# When can a silicon clean jump in temperature?

Fluorine atoms remove an amorphous silicon film from a suspended shadow frame through Si + 4F → SiF₄. The reaction heats the frame, and a hotter frame reacts faster. The fluorine supply caps the heating. This guide finds when these two effects allow two stable temperatures, and how the answer scales.

## 1. The model and its conventions

All amounts are in moles of F atoms. The premises are:

- F enters a well-mixed volume at the constant rate $G$ and has concentration $n$.
- The film consumes it at the rate $K(T)n$. All other losses add up to $Ln$, with $L$ independent of the frame temperature $T$.
- The film coefficient is $K=K_0\exp[-(E/R_g)(1/T-1/T_0)]$, so $K_0$ is its value at $T_0$.
- Each mole of consumed F gives the frame the heat $q>0$.
- The frame has one temperature and loses the power $H(T-T_0)$, with constant $H$. Thus $T_0$ is its temperature without reaction heat.
- The F concentration follows the frame temperature without delay.

The steady F balance is $G=(K+L)n$. The film therefore consumes $Gs$, where

$$s=\frac{K}{K+L},\qquad 0<s<1 .$$

With frame heat capacity $C$, the heat balance is

$$C\frac{dT}{dt}=qGs(T)-H(T-T_0).$$

**Predict:** what is the largest steady temperature rise, however fast the film reaction becomes?

Since $s<1$, the rise stays below $\Delta T_m=qG/H$. Supply sets this ceiling; the barrier $E$ does not enter it.

## 2. Dimensional analysis

In the steady heat balance, $q$ and $G$ occur as the product $P=qG$. The remaining quantities are $L,K_0,P,H,T_0,E,R_g$ and $T$: eight quantities. Their dimensions, written in volume, time, energy, amount and temperature, have rank four. Four independent groups remain:

$$\theta=\frac{E(T-T_0)}{R_gT_0^2},\quad
B=\frac{qGE}{HR_gT_0^2},\quad
\varepsilon=\frac{R_gT_0}{E},\quad
r=\frac{L}{K_0}.$$

Here $B$ is the supply-limited heating measured on the temperature scale of the barrier, $\varepsilon$ measures the curvature of the Arrhenius exponent, and $r$ compares the other losses with the film at $T_0$.

Substituting $T=T_0(1+\varepsilon\theta)$ into the Arrhenius exponent gives

$$\theta=Bs,\qquad s=\frac{1}{1+r e^{-u}},\qquad u=\frac{\theta}{1+\varepsilon\theta}.$$

**Predict:** what happens to the steady temperature if $G,H,L$ and $K_0$ all double?

All three control groups stay fixed, so the set of steady temperatures is unchanged. Doubling $G$ alone doubles $B$.

## 3. The criterion with a linearised exponent

Linearising the exponent about $T_0$ means $u=\theta$. Differentiation gives

$$\frac{ds}{d\theta}=s(1-s)\le\frac14 .$$

**Predict:** how steep must the heating curve $Bs(\theta)$ be to cross the loss line $\theta$ three times?

Its slope must exceed 1 somewhere. If $B\le4$, the difference $Bs-\theta$ falls strictly, apart from at most one point of zero slope, and has one zero. Hence two stable temperatures can exist only if

$$\boxed{B=\frac{qGE}{HR_gT_0^2}>4 .}$$

This condition permits jumps but does not fix $r$. To find the required $r$, solve the steady equation for it:

$$\ln r=Bs-\ln\frac{s}{1-s}.$$

For $B>4$, the right-hand side has turning points at

$$s_\pm=\frac{1\pm w}{2},\qquad w=\sqrt{1-\frac4B}.$$

Let $r_-$ and $r_+$ be the values of $r$ at $s_-$ and $s_+$. Between them there are three steady states. With time in units of $C/H$, a small temperature disturbance has the growth rate $Bs(1-s)-1$. It is negative on the two outer branches and positive on the middle one. The outer states are therefore stable.

### Just above the threshold

The logarithmic width of the window is

$$\ln\frac{r_+}{r_-}=2\left[\frac{2w}{1-w^2}-\ln\frac{1+w}{1-w}\right]
=\frac83w^3+O(w^5).$$

Because $w^2=(B-4)/B$, the leading term near the threshold is $(B-4)^{3/2}/3$. The window opens at $r=e^2$, where $B=4$ and $s=1/2$.

### Far above the threshold

The two fold fractions add up to 1, which gives $r_-r_+=e^B$. For large $B$, expanding the square root gives $Bs_-=1+1/B+O(B^{-2})$, and therefore

$$r_-=e\left[B-1+O(B^{-1})\right],\qquad r_+=\frac{e^B}{r_-}.$$

Within the linearised model, the lower edge grows in proportion to $B$, while the upper edge grows exponentially apart from a power of $B$.

## 4. What the full Arrhenius exponent changes

**Predict:** the slope of $u$ falls as the frame heats. Will the threshold rise or fall?

The full exponent has $du/d\theta=(1+\varepsilon\theta)^{-2}$. Three steady states then require some $s$ with

$$Bs(1-s)>(1+\varepsilon Bs)^2 .$$

Collecting powers of $s$ gives

$$(B+\varepsilon^2B^2)s^2-B(1-2\varepsilon)s+1<0 .$$

The discriminant of this quadratic is $B[B(1-4\varepsilon)-4]$. It must be positive, so

$$\boxed{B>\frac{4}{1-4\varepsilon},\qquad \varepsilon<\frac14 .}$$

When this holds, both roots lie between 0 and 1. They are

$$s_\pm=\frac{B(1-2\varepsilon)\pm\sqrt{B^2(1-4\varepsilon)-4B}}{2(B+\varepsilon^2B^2)},$$

and the window edges follow from

$$r_\pm=\frac{1-s_\pm}{s_\pm}\exp\!\left(\frac{Bs_\pm}{1+\varepsilon Bs_\pm}\right).$$

For small $\varepsilon$, the threshold is $4+16\varepsilon+O(\varepsilon^2)$: curvature raises it. As $\varepsilon$ approaches $1/4$ from below, it diverges. For $\varepsilon\ge1/4$, no supply produces two stable temperatures in this model. The condition $B>4$ remains necessary, but is no longer sufficient even with a free choice of $r$.

## 5. Small and large regimes

Let $s_0=1/(1+r)$, the fraction consumed by a frame held at $T_0$.

### Weak heating: small $B$

The first estimate is $\theta=Bs_0$. Putting it into the first-order change of $s$ gives

$$\theta=Bs_0+B^2s_0^2(1-s_0)+O(B^3).$$

The correction is positive because heating increases the film's share of F. Small $q$, small $G$ and large $H$ all lead to this limit.

### Strong heating: large $B$

At fixed $\varepsilon<1/4$, write $v=Bs$ at a fold. For $B\to\infty$ the fold condition becomes $v=(1+\varepsilon v)^2$, so

$$v_\pm=\frac{1-2\varepsilon\pm\sqrt{1-4\varepsilon}}{2\varepsilon^2},\qquad
\frac{r_\pm}{B}\to\frac{e^{1+\varepsilon v_\pm}}{v_\pm}.$$

**Predict:** does the upper edge still grow exponentially with supply?

It now grows in proportion to $B$, as the lower edge does. Their ratio tends to

$$\frac{r_+}{r_-}\to\frac{v_-}{v_+}\exp\!\left(\frac{\sqrt{1-4\varepsilon}}{\varepsilon}\right).$$

For small $\varepsilon$, the linearised hot fold has $\theta\approx B$, while the saturated one has $\theta\approx1/\varepsilon^2$. These leading forms cross at $B=1/\varepsilon^2$. Curvature enters earlier: the term $\varepsilon\theta$ reaches 1 on the hot plateau $\theta=B$ when $B=1/\varepsilon$.

### Strong film reaction: small $r$

At fixed $B$ and $\varepsilon$, nearly all F reaches the film reaction as $r\to0$:

$$s=1-r\exp\!\left(-\frac{B}{1+\varepsilon B}\right)+O(r^2).$$

The temperature rise approaches $\Delta T_m$. Small $L$ or large $K_0$ gives this limit.

### Weak film reaction: large $r$

The other losses now take most of the F. Expansion in $1/r$ gives

$$s=\frac1r+\frac{B-1}{r^2}+O(r^{-3}).$$

**Predict:** why does the second term change sign at $B=1$?

Heating adds $B/r^2$ to the film's share, while the film's own F consumption subtracts $1/r^2$. The two corrections balance at $B=1$.

The crossover between the small-$r$ and large-$r$ regimes can be placed at $s=1/2$:

$$r_{1/2}=\exp\!\left(\frac{B/2}{1+\varepsilon B/2}\right).$$

If $s_-<1/2<s_+$, this state is unstable. The passage between the two regimes is then a jump.

### Weak barrier: large $\varepsilon$

Hold $a=\Delta T_m/T_0=\varepsilon B$ and $r$ fixed. The exponent is then $u=\varepsilon^{-1}as/(1+as)$, and to first order

$$s=s_0+\frac{1}{\varepsilon}\,\frac{a s_0^2(1-s_0)}{1+as_0}+O(\varepsilon^{-2}).$$

Small $E$ at fixed $K_0$ gives this limit. A strong barrier, with large $E$ at fixed $K_0$, sends $\varepsilon$ to zero and $B$ to infinity.

Temperature needs one more choice. At a fixed Arrhenius prefactor $A$, $K_0=Ae^{-1/\varepsilon}$, so changing $T_0$ also changes $r=(L/A)e^{1/\varepsilon}$. Low $T_0$ then gives large $B$, small $\varepsilon$ and large $r$. High $T_0$ gives small $B$ and large $\varepsilon$, while $r$ tends to $L/A$.

## 6. Numbers for the shadow frame

Take $T_0=$ 400 K and an F supply of 0.006 mol/s. The model assumes $q=$ 400 kJ/mol, $H=$ 8 W/K and $r=$ 24. Two assumed barriers, 10 and 40 kJ/mol, test its sensitivity. All results below belong to this model frame.

The heating ceiling is $\Delta T_m=$ 300 K for both barriers.

**Predict:** can more fluorine make the low-barrier frame jump?

For the lower barrier, $\varepsilon=$ 0.333, which exceeds $1/4$. No supply suffices at this $T_0$. The linearised criterion would instead permit jumps above 0.0106 mol/s. With the full exponent, this barrier requires $T_0<E/(4R_g)=$ 301 K before any supply can suffice.

For the higher barrier, $\varepsilon=$ 0.0831 and $B=$ 9.02. The full threshold is 5.99, so jumps are possible. The edges of the window are:

| Exponent | $r_-$ | $r_+$ |
|---|---:|---:|
| Linearised | 21.6 | 383 |
| Full Arrhenius | 19.0 | 27.9 |

The assumed $r$ lies inside the full window. Its three steady states are:

| State | F fraction used by film | Frame temperature (K) |
|---|---:|---:|
| Cold, stable | 0.0712 | 421 |
| Middle, unstable | 0.398 | 519 |
| Hot, stable | 0.778 | 633 |

For this barrier, curvature reaches order one on the hot plateau at $B=1/\varepsilon=$ 12.0, and the leading fold forms cross at $B=1/\varepsilon^2=$ 145. In the limit of large $B$, the ratio $r_+/r_-$ tends to 188.

Replacing the linearised exponent by the full Arrhenius form narrows the window between $r_-$ and $r_+$, plotted here against the F supply at fixed $E=$ 40 kJ/mol, $q=$ 400 kJ/mol, $H=$ 8 W/K and $T_0=$ 400 K. The linearised upper edge climbs far above the full one as $G$ grows, while the two lower edges stay close together. The lines for the frame's supply and its assumed $r$ cross inside the full window.

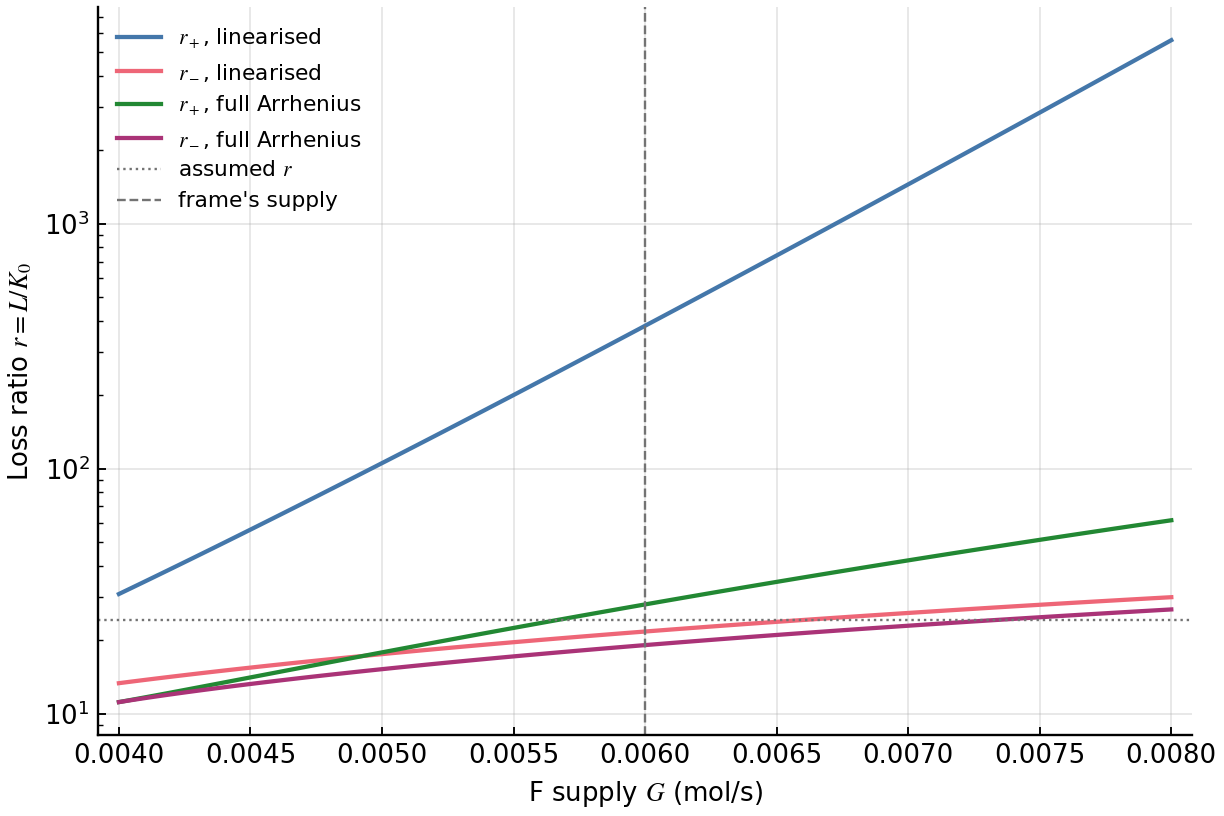

### Where the jump criterion is crossed

The full condition can be written without groups:

$$\frac{qG}{H}>\frac{4R_gT_0^2}{E-4R_gT_0},\qquad E>4R_gT_0 .$$

Solving it for one parameter at a time, with the others at their higher-barrier values, gives:

| Parameter | Jumps possible for some $r$ if |
|---|---|
| F supply | $G>$ 0.00399 mol/s |
| Heat per F | $q>$ 266 kJ/mol |
| Cooling | $H<$ 12.0 W/K |
| Barrier | $E>$ 31.0 kJ/mol |
| Reference temperature | $T_0<$ 469 K |

The last two rows come from

$$E>4R_gT_0\left(1+\frac{T_0}{\Delta T_m}\right),\qquad
T_0<\frac{\Delta T_m}{2}\left[\sqrt{1+\frac{E}{R_g\Delta T_m}}-1\right].$$

### A jump as the film clears

Suppose the frame starts in the hot state. Let $K_0$ be proportional to the remaining film area, keep $L$ fixed, and let the area shrink slowly compared with the thermal response.

**Predict:** which edge of the window does the frame reach?

Shrinking area raises $r$, so the frame reaches $r_+$. The film area is then 0.861 of its starting value. The hot state ends at 585 K, and the frame cools to the remaining stable state at 416 K. During this fall, the film's share of the F supply drops from 0.615 to 0.0543. The F concentration is $n=G(1-s)/L$, so the jump raises it by the factor 2.46.